Dear colleague,

The area under an absorption line measures the oscillator strength of the transition, and broadening that leaves the transition dipole and the centre of the line unchanged drops out of it. I derive this for you from the golden rule, and then apply it to a model of a Lyman-band line of hydrogen process gas.

\paragraph{Premises.}
I use SI units, with $e$ the elementary charge and $m$ the electron mass. The angular frequency is $\omega=2\pi\nu$ and the wavenumber is $\tilde\nu=\nu/c$. The argument rests on five premises.

\begin{enumerate}
\item The gas is dilute: its molecules absorb independently, and its refractive index is taken as 1.
\item I treat one transition, from a level $a$ with $d_a$ equally populated states to an empty level $b$ that lies $\hbar\omega_0$ higher. Each level has a definite parity, so the dipole operator $\hat{\boldsymbol\mu}$ has no matrix elements within a level.
\item The light is a classical plane wave, uniform over a molecule, with field $E(t)=E_0\cos\omega t$ along a real unit vector $\boldsymbol\epsilon$. The interaction is $-\hat{\boldsymbol\mu}\cdot\boldsymbol\epsilon\,E(t)$, and I keep the lowest order in $E_0$.
\item The molecules are randomly oriented.
\item Broadening perturbs the transition frequency or damps the upper amplitude, in the same way for all states of a level and for all orientations. It leaves the dipole matrix elements and the populations unchanged.
\end{enumerate}

The cycle-averaged intensity of the wave is $I=\varepsilon_0cE_0^2/2$. I define the cross-section as the mean power $P$ absorbed per molecule in level $a$, divided by the intensity: $\sigma=P/I$. With $n$ such molecules per unit volume, a slice of thickness $dz$ removes the intensity $n\sigma I\,dz$. Integration along your beam gives the optical depth
\begin{equation}
D(\nu)=\ln\frac{I_{\rm in}}{I_{\rm out}}=N\sigma(\nu),\qquad N=\int n\,dz,
\label{eq:beer}
\end{equation}
provided the line shape is the same along the path. The column density $N$ counts the molecules in level $a$. The symbols $\sigma(\nu)$ and $\sigma(\omega)$ denote the same area at corresponding frequencies, so no factor $2\pi$ stands between them.

\paragraph{The golden rule.}
Take one state of each level and write $\mu_\epsilon=\langle b|\hat{\boldsymbol\mu}\cdot\boldsymbol\epsilon|a\rangle$. With the energy of $a$ set to zero, the state of the molecule to first order is $|a\rangle+c_b(t)e^{-i\omega_0t}|b\rangle$. Projecting the Schr\"odinger equation on $|b\rangle$ gives
\begin{equation}
\frac{dc_b}{dt}=\frac{i}{\hbar}\,\mu_\epsilon E(t)\,e^{i\omega_0t}.
\label{eq:amp}
\end{equation}
If you switch the light on at $t=0$ and split the cosine into exponentials, the solution is
\begin{equation}
c_b(t)=\frac{i\mu_\epsilon E_0}{2\hbar}\int_0^t\left[e^{-ixt'}+e^{i(\omega+\omega_0)t'}\right]dt',
\end{equation}
where $x=\omega-\omega_0$ is the detuning. The integral of the first exponential has the squared modulus $4\sin^2(xt/2)/x^2$, and
\begin{equation}
\int_{-\infty}^{\infty}\frac{4\sin^2(xt/2)}{x^2}\,dx=2\pi t.
\end{equation}
Divided by $t$, this squared modulus has the fixed area $2\pi$ and lies below $4/(x^2t)$. Its weight outside any interval around $x=0$ therefore vanishes at long times, and it tends to $2\pi\delta(x)$.

The integral of the second exponential is bounded by $2/(\omega+\omega_0)$. Its square does not grow with $t$, and its cross term with the first, integrated over a finite frequency range, grows at most as $\ln t$. Neither contributes to the rate $W=\lim_{t\to\infty}|c_b|^2/t$. Taking this limit after the expansion in $E_0$, so that level $a$ is not depleted, I obtain the golden rule,
\begin{equation}
W=\frac{\pi E_0^2}{2\hbar^2}\,|\mu_\epsilon|^2\,\delta(\omega-\omega_0).
\end{equation}
Each transition takes the energy $\hbar\omega$ from the beam, so $P=\hbar\omega W$. On division by $I$ the field amplitude cancels:
\begin{equation}
\sigma(\omega)=\frac{\pi\omega}{\varepsilon_0\hbar c}\,|\mu_\epsilon|^2\,\delta(\omega-\omega_0).
\label{eq:sharp}
\end{equation}

\paragraph{Random orientation.}
Averaging over the orientation of the molecule is equivalent to averaging over the direction of $\boldsymbol\epsilon$. The average of $\epsilon_k\epsilon_l$, with $k$ and $l$ Cartesian indices, is an isotropic tensor and hence a multiple of $\delta_{kl}$. Its trace is 1, so it equals $\delta_{kl}/3$. The average of $|\mu_\epsilon|^2$ is thus one third of the sum of the squared moduli of the three components. For degenerate levels I also sum over the final states $j$ and average over the initial states $i$. Altogether $|\mu_\epsilon|^2$ is replaced by $|\mu|^2/3$, where
\begin{equation}
|\mu|^2=\frac{1}{d_a}\sum_{i,j}\sum_{k=1}^{3}\left|\langle b,j|\hat\mu_k|a,i\rangle\right|^2.
\label{eq:mu}
\end{equation}
With this convention the degeneracies are contained in $|\mu|^2$, and you need no further statistical weight.

\paragraph{Static broadening.}
Suppose first that each molecule has a fixed transition frequency, and that these frequencies are positive and distributed with a density $g$, normalised to $\int g\,d\omega=1$. Averaging the delta function of Eq.~\eqref{eq:sharp} over this distribution replaces it by $g(\omega)$:
\begin{equation}
\sigma(\omega)=\frac{\pi\omega|\mu|^2}{3\varepsilon_0\hbar c}\,g(\omega)=B\,\omega\,g(\omega),
\qquad B=\frac{\pi|\mu|^2}{3\varepsilon_0\hbar c}.
\label{eq:golden}
\end{equation}
The constant $B$ is an area, since $\omega g$ is dimensionless. The integral of $\sigma$ over $\omega$ is $B$ times the mean transition frequency, whatever the width of the distribution.

A Lorentzian cannot simply be inserted here. Its wings fall as $\omega^{-2}$, so the integral of $\omega g(\omega)$ diverges logarithmically at high frequency. To include it I let the transition frequency fluctuate in time and keep both exponentials of the field.

\paragraph{Fluctuating frequencies.}
Replace the phase $\omega_0t$, in the state and in Eq.~\eqref{eq:amp}, by $\omega_0t+\phi(t)$. Here $\phi$ is a random process whose increments have statistics independent of the time origin. Define the ensemble average
\begin{equation}
C(\tau)=\left\langle e^{-i[\phi(t)-\phi(t-\tau)]}\right\rangle .
\end{equation}
It obeys $C(0)=1$ and $C(-\tau)=C(\tau)^*$. I require it to be continuous and absolutely integrable.

The source of the fluctuations can exchange energy with the molecule, so I calculate $P$ as the work done by the light on the induced dipole. To first order the dipole along $\boldsymbol\epsilon$ is $2\,{\rm Re}[\mu_\epsilon^*c_be^{-i\omega_0t-i\phi}]$. Integrating Eq.~\eqref{eq:amp} from the remote past and averaging gives its mean,
\begin{equation}
p(t)=\frac{2|\mu_\epsilon|^2}{\hbar}\,{\rm Re}\left[i\int_0^\infty C(\tau)\,e^{-i\omega_0\tau}E(t-\tau)\,d\tau\right].
\label{eq:dipole}
\end{equation}
Insert the two exponentials of $E(t-\tau)$, and replace the term in $e^{i\omega t}$ by its complex conjugate, which leaves the real part unchanged. The result is $p={\rm Re}[\alpha E_0e^{-i\omega t}]$, with the polarisability
\begin{equation}
\alpha(\omega)=\frac{i|\mu_\epsilon|^2}{\hbar}\left[G(\omega)-G(-\omega)^*\right],\qquad
G(\omega)=\int_0^\infty C(\tau)\,e^{i(\omega-\omega_0)\tau}d\tau .
\end{equation}
I now define the line shape on the whole frequency axis by
\begin{equation}
g(\omega)=\frac{{\rm Re}\,G(\omega)}{\pi}=\frac{1}{2\pi}\int_{-\infty}^{\infty}C(\tau)\,e^{i(\omega-\omega_0)\tau}d\tau .
\label{eq:shape}
\end{equation}
Since $C$ is the autocorrelation function of $e^{-i\phi}$, the Wiener--Khinchin theorem makes $g$ non-negative, and Fourier inversion gives $\int g\,d\omega=C(0)=1$. For fixed offsets $\xi$ one has $\phi=\xi t$, and Eq.~\eqref{eq:shape} returns the distribution of $\omega_0+\xi$. The two definitions of $g$ therefore agree.

The part of $p$ in quadrature with the field is $E_0\,{\rm Im}\,\alpha\,\sin\omega t$, and the part in phase does no net work over a cycle. The cycle average of $E\,dp/dt$ is then $P=\omega E_0^2\,{\rm Im}\,\alpha/2$, with ${\rm Im}\,\alpha=\pi|\mu_\epsilon|^2[g(\omega)-g(-\omega)]/\hbar$. Dividing by $I$ and averaging over orientations, I find
\begin{equation}
\sigma(\omega)=B\,\omega\left[g(\omega)-g(-\omega)\right],\qquad \omega>0.
\label{eq:full}
\end{equation}
This reduces to the golden-rule form, Eq.~\eqref{eq:golden}, when $g$ vanishes at negative frequencies.

\paragraph{The area.}
Integrate Eq.~\eqref{eq:full} up to a frequency $\Omega$, and substitute $\omega\to-\omega$ in its second term. The two terms join into one integral:
\begin{equation}
\int_0^\Omega\sigma\,d\omega=B\int_{-\Omega}^{\Omega}\omega\,g(\omega)\,d\omega .
\end{equation}
I call the limit of the last integral for $\Omega\to\infty$ the centre of the line, $\bar\omega$, and require that it exist. With $d\nu=d\omega/2\pi$ the area is
\begin{equation}
A=\int_0^\infty\sigma\,d\nu=\frac{B\bar\omega}{2\pi}=\frac{\bar\omega\,|\mu|^2}{6\varepsilon_0\hbar c}.
\label{eq:area}
\end{equation}
The line shape enters through the single number $\bar\omega$.

For a static distribution with zero mean offset, $\bar\omega=\omega_0$ by definition. The same holds for any profile that is symmetric about $\omega_0$ and for which $xg\to0$ as $|x|\to\infty$. To see this, write $\omega=\omega_0+x$. The term in $\omega_0$ tends to $\omega_0$ by normalisation. In the term in $x$ the integrand is odd, and everything cancels except the interval from $x=-\Omega-\omega_0$ to $x=-\Omega+\omega_0$. That interval has the fixed length $2\omega_0$ and moves out to where $xg$ vanishes, so its contribution tends to zero.

You can read both conditions from $C$. If $C$ is real, Eq.~\eqref{eq:shape} makes $g$ symmetric. If $C$ is also piecewise smooth with an absolutely integrable derivative, an integration by parts and the Riemann--Lebesgue lemma give $xg\to0$.

Now define the dimensionless absorption oscillator strength and the classical electron radius,
\begin{equation}
f=\frac{2m\omega_0|\mu|^2}{3\hbar e^2},\qquad r_e=\frac{e^2}{4\pi\varepsilon_0mc^2}.
\label{eq:f}
\end{equation}
Substituting $\omega_0|\mu|^2=3\hbar e^2f/2m$ into Eq.~\eqref{eq:area}, with $\bar\omega=\omega_0$, gives the result:
\begin{equation}
\boxed{\;\int_0^\infty\sigma\,d\nu=\frac{e^2}{4\varepsilon_0mc}\,f=\pi r_ec\,f\;}
\label{eq:result}
\end{equation}
The constant is $\pi r_ec=0.02654$~cm$^2$\,Hz. If your axis is wavenumber, divide by $c$: the area is $\pi r_ef$, with $\pi r_e=8.853 \times 10^{-13}$~cm.

Equation~\eqref{eq:result} holds under the five premises for every broadening mechanism that keeps the centre at $\omega_0$. If a mechanism shifts the centre, Eq.~\eqref{eq:area} multiplies the area by $\bar\omega/\omega_0$. By Eq.~\eqref{eq:beer}, the quantity for you to integrate is the optical depth, for which $\int D\,d\nu=NA$.

\paragraph{Three profiles.}
I represent the motion of a molecule by the first-order Doppler offset $\xi=\omega_0v_z/c$, where $v_z$ is its velocity along the beam. For a Maxwell distribution at temperature $T$ and a molecular mass $M_{\rm mol}$, the offset is Gaussian, and
\begin{equation}
C=e^{-s^2\tau^2/2},\qquad g=\frac{e^{-x^2/2s^2}}{\sqrt{2\pi}\,s},\qquad
s=\omega_0\sqrt{\frac{k_BT}{M_{\rm mol}c^2}}.
\label{eq:gauss}
\end{equation}

Next let collisions occur independently at a mean rate $\gamma$, each one randomising the phase uniformly. An interval $\tau$ is free of collisions with probability $e^{-\gamma|\tau|}$, and intervals that contain a collision average to zero. Hence
\begin{equation}
C=e^{-\gamma|\tau|},\qquad g=\frac{\gamma/\pi}{x^2+\gamma^2}.
\label{eq:lorentz}
\end{equation}
A decay of the upper amplitude as $e^{-\Gamma\tau/2}$ puts that factor under the integral in Eq.~\eqref{eq:dipole}, and so adds $\Gamma/2$ to the half-width $\gamma$. For this Lorentzian, Eq.~\eqref{eq:full} becomes
\begin{equation}
\sigma=\frac{4B\gamma\omega_0\,\omega^2/\pi}{[(\omega-\omega_0)^2+\gamma^2]\,[(\omega+\omega_0)^2+\gamma^2]}.
\end{equation}
It falls as $\omega^{-2}$, so the second term of Eq.~\eqref{eq:full} has removed the logarithmic divergence.

If motion and collisions are statistically independent, their functions $C$ multiply. The line shape is then the convolution of the Gaussian and the Lorentzian, the Voigt profile. Completing the square in Eq.~\eqref{eq:shape} gives its central value,
\begin{equation}
g(\omega_0)=\frac{e^{\gamma^2/2s^2}}{\sqrt{2\pi}\,s}\,{\rm erfc}\!\left(\frac{\gamma}{\sqrt2\,s}\right).
\label{eq:voigt}
\end{equation}
In all three cases $C$ is real and has an absolutely integrable derivative, so all three have the area of Eq.~\eqref{eq:result}.

\paragraph{A finite scan.}
Suppose you scan the window $|x|\le w$ of a profile symmetric about $\omega_0$, with $w<\omega_0$. In Eq.~\eqref{eq:golden} write $\omega g=\omega_0g+xg$. The term $xg$ is odd in $x$ and cancels over the window, which therefore holds the area $AF$, where
\begin{equation}
F=\int_{-w}^{w}g\,dx=\frac{2}{\pi}\int_0^\infty C(\tau)\,\frac{\sin w\tau}{\tau}\,d\tau .
\label{eq:window}
\end{equation}
The second form follows by integrating Eq.~\eqref{eq:shape} over $x$ for real $C$. For the Gaussian $F={\rm erf}(w/\sqrt2\,s)$, and for the Lorentzian $F=(2/\pi)\arctan(w/\gamma)$.

The term $g(-\omega)$ left out here can be bounded. The Gaussian and the Lorentzian are symmetric and fall monotonically from the centre, and by Wintner's theorem so does their convolution. Unit area then implies $2|x|g\le1$. The frequency $-\omega$ lies more than $\omega_0$ from the centre, so $g(-\omega)<1/2\omega_0$. Since $\omega$ integrates to $2w\omega_0$ over the window, the omitted area is less than $Aw/\omega_0$. At the centre the same inequality limits the omitted cross-section to $B/4$.

\paragraph{One line of a band.}
The Lyman bands are the transition $B\,{}^1\Sigma_u^+\leftarrow X\,{}^1\Sigma_g^+$ of H$_2$. I model each state as a product of an electronic function, a vibrational function independent of rotation, and a spherical harmonic $Y_{JM}$. Between two $\Sigma^+$ states the electronic transition dipole points along the molecular axis, and I take its magnitude $\mu_e$ to be independent of the bond length (the Condon approximation). The vibrational integral then contributes the squared overlap $q$, the Franck--Condon factor. The dipole does not act on nuclear spin, whose multiplicity cancels between the sum and $d_a$ in Eq.~\eqref{eq:mu}.

For the rotational factor, let $\theta$ be the angle between the molecular axis and a fixed laboratory axis, and use the recurrence
\begin{equation}
\cos\theta\;Y_{JM}=K_{J+1,M}Y_{J+1,M}+K_{JM}Y_{J-1,M},\qquad
K_{JM}^2=\frac{J^2-M^2}{4J^2-1}.
\end{equation}
Sum over $M$ from $-J$ to $J$, with $\sum M^2=J(J+1)(2J+1)/3$. This gives $\sum K_{J+1,M}^2=(J+1)/3$ and $\sum K_{JM}^2=J/3$. The three Cartesian components contribute equally, because a sum over complete rotational levels is invariant under rotation. With $d_a=2J+1$,
\begin{equation}
|\mu|^2=\mu_e^2\,q\,\frac{S_J}{2J+1},
\label{eq:line}
\end{equation}
where $S_J=J+1$ for the R line ($J\to J+1$) and $S_J=J$ for the P line ($J\to J-1$).

For the vibration I take two harmonic wells with wavenumbers $\tilde\nu_a$ and $\tilde\nu_b$, whose minima are a distance $d$ apart. Their lowest states are $(\beta/\pi)^{1/4}e^{-\beta y^2/2}$, where $y$ runs over the real line from the respective minimum. Here $\beta=2\pi c\tilde\nu\,m_r/\hbar$, and the reduced mass of two equal atoms is $m_r=M_{\rm mol}/4$. The Gaussian overlap integral, squared, is
\begin{equation}
q_{00}=\frac{2\sqrt{\beta_a\beta_b}}{\beta_a+\beta_b}\exp\!\left(-\frac{\beta_a\beta_b\,d^2}{\beta_a+\beta_b}\right).
\label{eq:fc}
\end{equation}

\paragraph{Numerical illustration.}
Take the R(1) line of the 0--0 band, with $M_{\rm mol}=2.016$~amu. The following are assumed parameters, so the results belong to the model and are not measured properties of H$_2$: a line position of $90000$~cm$^{-1}$, vibrational wavenumbers $\tilde\nu_a=4400$~cm$^{-1}$ and $\tilde\nu_b=1400$~cm$^{-1}$, a displacement $d=0.5$~\AA, and a dipole $\mu_e=1\,ea_0$, where $a_0$ is the Bohr radius.

The line lies at $111.1$~nm. Equation~\eqref{eq:fc} gives $q_{00}=0.0162$, and the rotational factor in Eq.~\eqref{eq:line} is $2/3$. Equations~\eqref{eq:f} and \eqref{eq:result} then give
\begin{equation}
f=0.00295,\qquad A=7.820 \times 10^{-5}\ {\rm cm^2\,Hz}.
\end{equation}

Now broaden this line in four ways. Doppler broadening at $300$~K and at $1200$~K gives $s/2\pi=10.0$~GHz and $20.0$~GHz. The third case is a Lorentzian with an assumed half-width $\gamma/2\pi=5$~GHz, and the fourth combines it with the colder Gaussian. Let your scan have the half-width $w/2\pi=50$~GHz.

The table lists the central cross-section from Eq.~\eqref{eq:golden} with Eqs.~\eqref{eq:gauss}, \eqref{eq:lorentz} and \eqref{eq:voigt}, the area $A_w$ found by numerical integration over the window, and $F$ from Eq.~\eqref{eq:window}. By the bounds above, the term $g(-\omega)$ changes the central values by at most $7.2 \times 10^{-21}$~cm$^2$, and $A_w$ by less than $1.9 \times 10^{-5}$ of $A$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Profile & $\sigma(\omega_0)$ (cm$^2$) & $A_w$ (cm$^2$\,Hz) & $F$ & $A_w/F$ (cm$^2$\,Hz)\\
\hline
Doppler, $300$ K & $3.12 \times 10^{-15}$ & $7.820 \times 10^{-5}$ & $1.0000$ & $7.820 \times 10^{-5}$\\
Doppler, $1200$ K & $1.56 \times 10^{-15}$ & $7.722 \times 10^{-5}$ & $0.9875$ & $7.820 \times 10^{-5}$\\
Lorentzian & $4.98 \times 10^{-15}$ & $7.324 \times 10^{-5}$ & $0.9365$ & $7.820 \times 10^{-5}$\\
Voigt, $300$ K & $2.18 \times 10^{-15}$ & $7.301 \times 10^{-5}$ & $0.9337$ & $7.820 \times 10^{-5}$\\
\hline
\end{tabular}
\end{center}

The central cross-sections span a factor of $3.2$, while the last column equals $A$ in each row. With a column density $N=10^{14}$~cm$^{-2}$ in the lower level, you would find central optical depths from $0.156$ to $0.498$. In all four cases the optical depth integrated over the whole line is $7.82$~GHz, and dividing it by $N\pi r_ec$ returns $f=0.00295$.

The plot below shows the fraction $A_w/A$ of the area that your scan collects as you vary its half-width $w$, for the four profiles of the table, with $\gamma/2\pi=5$ GHz in the Lorentzian and the Voigt profile. In a narrow window the curves differ as the central cross-sections do, but in a wide one they all tend to the same area $A=\pi r_ecf$. The Gaussians reach it within a few times $s$, whereas the Lorentzian and the Voigt profile approach it slowly because of their wings.

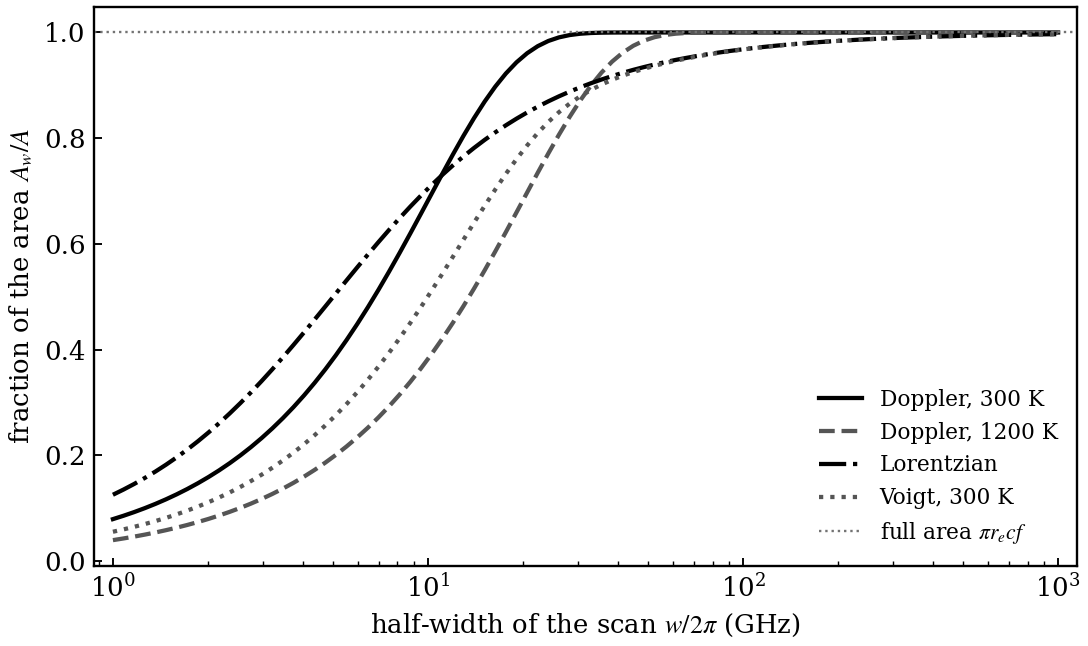

Yours sincerely